Dear colleague,

A furnace anneal and a one-microsecond laser pulse set an antiferromagnetic layer up to the same maximum grain volume when

$$\frac{T_1\ln(t_1/\tau_0)}{K(T_1)}=\frac{T_2\ln(t_2/\tau_0)}{K(T_2)} .\tag{1}$$

Here $t_i$ is the time spent at absolute temperature $T_i$, $\tau_0$ is the attempt time, and $K(T)$ is the energy barrier per unit grain volume. I derive this twice, first from a rate equation and then from the statistics of the strongest thermal kick. For your IrMn question I then work out a model layer; its numbers belong to the model, not to IrMn.

## The common picture

The grains are independent columns through a film of fixed thickness, and each has two orientations. The ferromagnet, held saturated by the setting field, favours one of them. A grain that starts in the unfavoured orientation must cross a barrier $K(T)V$ to become set. Once set, it stays set.

I let $K$ include the effect of the interface coupling on this barrier. At fixed thickness the interface area is proportional to $V$, so a coupling energy proportional to area keeps the barrier proportional to $V$. Each anneal is a rectangular step: $T$ is constant for a time $t>\tau_0$, and crossings during heating and cooling are not counted.

## Route 1: the rate equation

Let $u(t)$ be the probability that a grain is still unset, with $u(0)=1$. The Néel–Arrhenius law gives its escape time,

$$\tau(V,T)=\tau_0\exp\!\left[\frac{K(T)V}{k_BT}\right].$$

With no return crossings,

$$\frac{du}{dt}=-\frac{u}{\tau},\qquad u(t)=e^{-t/\tau}.$$

Call a grain set when $u\le 1/e$, that is, when $\tau\le t$. Since $\tau$ grows with $V$, this condition selects all volumes up to a maximum $V_m$, at which $\tau=t$. Taking the logarithm of $\tau(V_m,T)=t$ gives

$$\frac{K(T)V_m}{k_BT}=\ln\frac{t}{\tau_0},\qquad V_m=\frac{k_BT}{K(T)}\ln\frac{t}{\tau_0}.\tag{2}$$

Two anneals set the same maximum volume when their values of $V_m$ agree. Equating them and cancelling $k_B$ gives (1).

## Route 2: the strongest kick

Now forget rates and count attempts. During the anneal the grain makes $N=t/\tau_0$ attempts, where $N$ is an integer greater than 1. Attempt $i$ brings a thermal energy $E_i$, drawn independently from the Boltzmann form

$$P(E_i>\varepsilon)=e^{-\varepsilon/k_BT}.$$

The grain becomes set if at least one attempt exceeds its barrier. So the largest of the $N$ energies decides the outcome. In the reduced variable $y=\varepsilon/k_BT$, the probability that all attempts stay below $y$ is $(1-e^{-y})^N$. The largest energy therefore has the probability density

$$g(y)=N e^{-y}(1-e^{-y})^{N-1}.$$

Its most probable value follows from

$$\frac{d\ln g}{dy}=-1+\frac{(N-1)e^{-y}}{1-e^{-y}}=0 .$$

Multiplying by $1-e^{-y}$ leaves $Ne^{-y}=1$, hence $y=\ln N$. The derivative is positive below this point and negative above it, so the point is a maximum.

Define the maximum set volume as the one whose barrier equals this most probable largest energy:

$$K(T)V_m=k_BT\ln N=k_BT\ln\frac{t}{\tau_0}.$$

Equal $V_m$ for two anneals again gives (1).

This definition also has a meaning in terms of grain volumes. The probability of being set is $1-(1-e^{-KV/k_BT})^N$, and its downward slope in $V$ is $g$ times the constant $K/k_BT$. Thus $V_m$ is the volume at which the set fraction falls most steeply.

## Constant barrier density

If $K(T_1)=K(T_2)$, equation (1) becomes $\ln(t_2/\tau_0)=(T_1/T_2)\ln(t_1/\tau_0)$, and exponentiation gives

$$t_2=\tau_0\left(\frac{t_1}{\tau_0}\right)^{T_1/T_2}.\tag{3}$$

## Your microsecond pulse

Take a furnace anneal of 3600 s at 500 K as the reference, and a pulse with $t_2$ = 10⁻⁶ s. For the model layer I assume $\tau_0$ = 10⁻¹⁰ s and

$$K(T)=K_0\left(1-\frac{T}{T_N}\right),\qquad T<T_N,$$

with an assumed ordering temperature $T_N$ = 700 K and an assumed $K_0$ = 6 × 10⁵ J/m³. Then $T/K(T)=1/[K_0(1/T-1/T_N)]$, and (1) can be solved for the pulse temperature:

$$\frac1{T_2}=\frac1{T_N}+\left(\frac1{T_1}-\frac1{T_N}\right)\frac{\ln(t_2/\tau_0)}{\ln(t_1/\tau_0)}.\tag{4}$$

| Quantity | Furnace | Pulse |
|---|---:|---:|
| Temperature (K) | 500 | 626 |
| $\ln(t/\tau_0)$ | 31.2 | 9.21 |
| $K(T)$ (J/m³) | 1.71 × 10⁵ | 6.33 × 10⁴ |
| $V_m$ (nm³) | 1260 | 1260 |

The pulse temperature lies below $T_N$. Had you held $K$ at its furnace value, (1) would have asked for 1690 K, which is above the model's own ordering temperature. Equivalently, at the pulse temperature in the table, formula (3) would prescribe 6.70 s instead of one microsecond. In this model the fall of $K$ with temperature must therefore be kept in the calculation.

Compared with the model's falling $K(T)$, a $K$ held at its furnace value demands a hotter anneal at every duration shorter than the furnace time. The figure shows the temperature $T_2$ that each requires against the duration $t_2$, with the reference anneal fixed at 3600 s and 500 K, $\tau_0$ = 10⁻¹⁰ s and $T_N$ = 700 K. The two curves meet at the furnace time and separate towards short pulses, where the constant-$K$ curve crosses $T_N$ while the other stays below it.

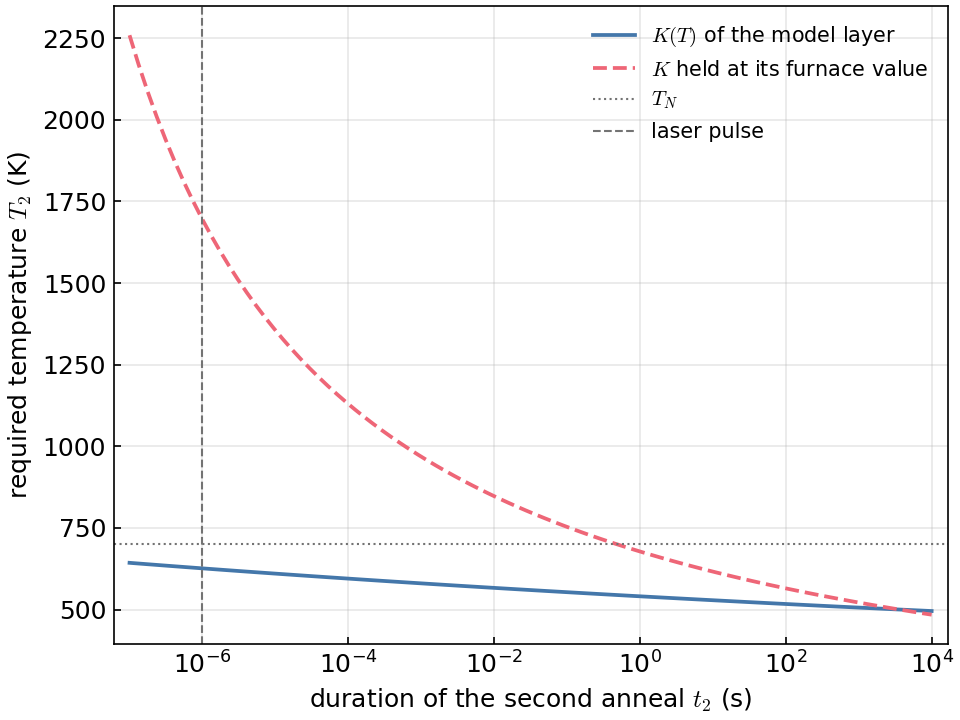

## The same edge, but a different sharpness

Equation (1) matches one volume, not the whole distribution of set grains. Inserting (2) into route 1 gives the set fraction

$$s(V)=1-\exp\!\left[-e^{-(V-V_m)/w}\right],\qquad w=\frac{k_BT}{K(T)}=\frac{V_m}{\ln(t/\tau_0)}.$$

At equal $V_m$ the edge width is inversely proportional to the logarithm, so the pulse has an edge 3.39 times as wide as the furnace anneal.

Suppose you require a set probability $p$ at the chosen volume. Then $t/\tau=c$ with $c=-\ln(1-p)$, and (2) becomes

$$V_p=\frac{k_BT}{K(T)}\ln\frac{t}{c\,\tau_0}.$$

The equivalence keeps its form, with $c\tau_0$ in place of $\tau_0$. For $p$ = 0.9, the furnace reaches $V_p/V_m$ = 0.973, while the pulse at the temperature in the table reaches 0.909. To match the furnace at this stricter mark, the model pulse needs 630 K, which is 4.37 K hotter.

## What each route assumes

Both routes use the common picture: independent two-state grains, a barrier proportional to volume, no return crossings, a rectangular temperature step, and the same $\tau_0$ in both anneals. Both also use a Boltzmann factor for crossing the barrier. They are independent in method, but they do not test these shared premises.

**Route 1** assumes a memoryless escape in continuous time, with the Néel–Arrhenius rate. Its maximum volume is a convention: the unset probability has fallen to $1/e$. If the rate follows the instantaneous temperature, the same equation also handles a shaped pulse. Its solution is then $u=\exp(-\int dt/\tau)$, and the mark $u=1/e$ gives

$$\int \exp\!\left[-\frac{K(T(t))V_m}{k_BT(t)}\right]dt=\tau_0 .$$

You can insert your measured temperature trace here in place of the rectangular step.

**Route 2** assumes discrete, independent attempts spaced by $\tau_0$, with exponentially distributed energies. It needs neither a differential equation nor a $1/e$ mark. Its convention is the most probable largest energy. At the resulting $V_m$ the set probability is $1-(1-1/N)^N$, which tends to route 1's value $1-1/e$ as $N\to\infty$. The two routes thus give the same volume for every integer $N>1$, while their set probabilities at that volume meet in the limit of many attempts.